# An energy inside, a depth at the surface

Spectroscopy of a crystal's interior can measure an energy gap, a range in which no electron wave can travel. How far a surface electron reaches into the crystal is a different kind of quantity: a length, found by following its wave down layer by layer. In a Weyl semimetal the two are closely tied. Here both are calculated for a simple model with round-number parameters and a cleanly cut, thick crystal.

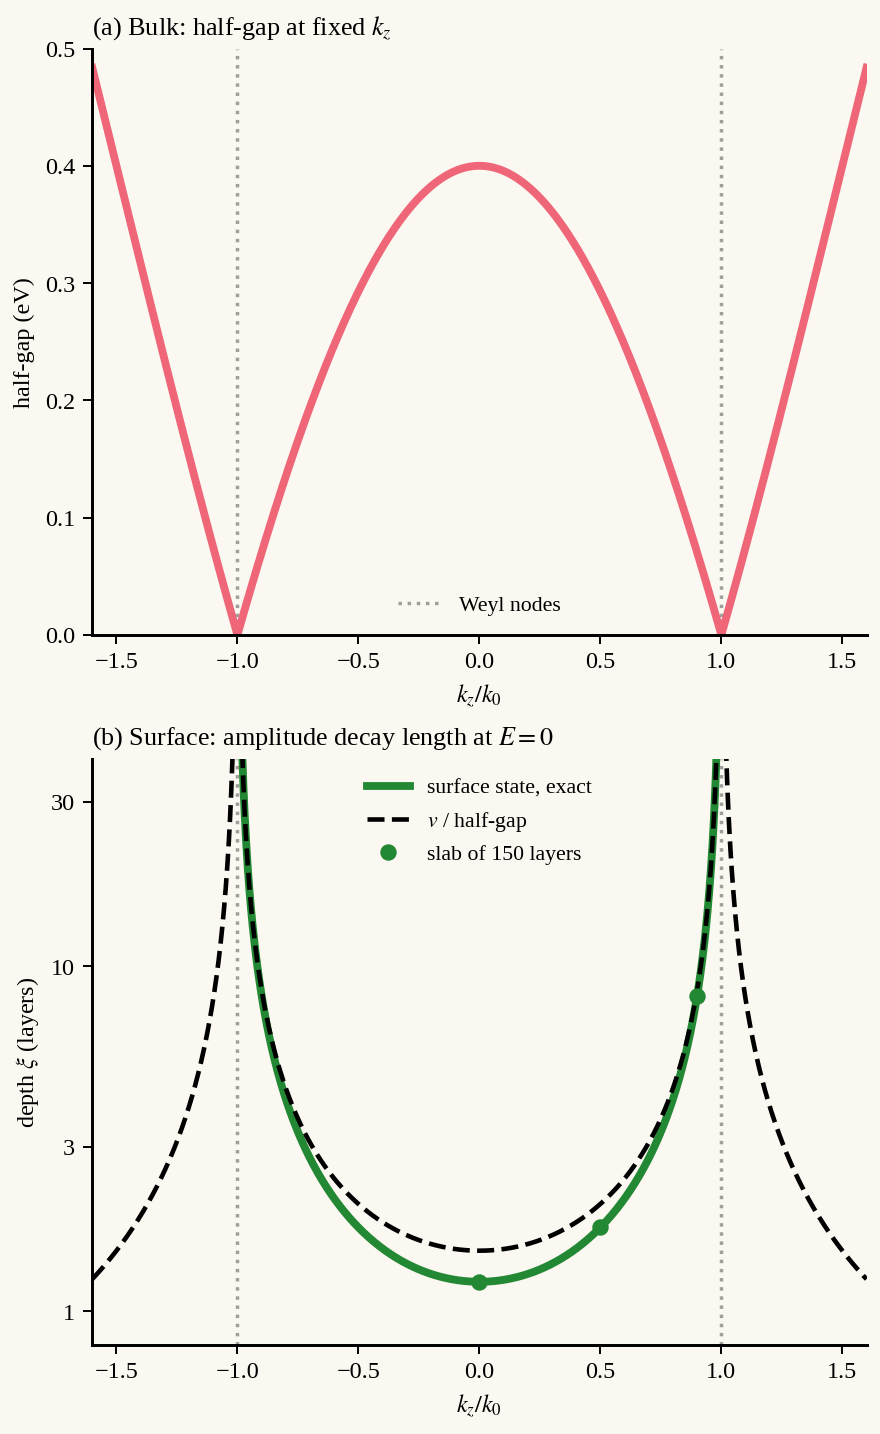

The horizontal axis is $k_z$, the electron's momentum along one direction in the surface. The gap closes at $\pm k_0$, the Weyl nodes. The depth $\xi$ is the distance over which the wave's amplitude falls by a factor $e$.

Multiply the half-gap in the upper panel by the depth on the green curve below. At the centre, $0.40 \times 1.2 \approx 0.48$ eV·layers. At the rightmost green dot, $0.07 \times 8.2 \approx 0.57$. The depth has grown almost sevenfold, the product by only a fifth. It is heading for $v = 0.6$ eV·layers, which sets the electron's speed across the layers.

The reason is that a wave inside a gap can only fade, and a narrower gap makes it fade more slowly. The simple rule $\xi = v/\text{half-gap}$, drawn dashed, treats the crystal as smooth. That works when the wave spans many layers, and it is least accurate where the green curve bottoms out, barely one layer deep.

Now go back to the top of the hump in the upper panel and move sideways, at constant height, to the outer branches. The gap there is the same, and so is the dashed depth. But look for the green curve at that momentum.

At each node the two energy bands touch and swap character. Only between the nodes are they in the order that binds a surface state at the Fermi energy. The size of the gap is blind to that order: it can tell you how deep such a state would reach, but not whether there is one.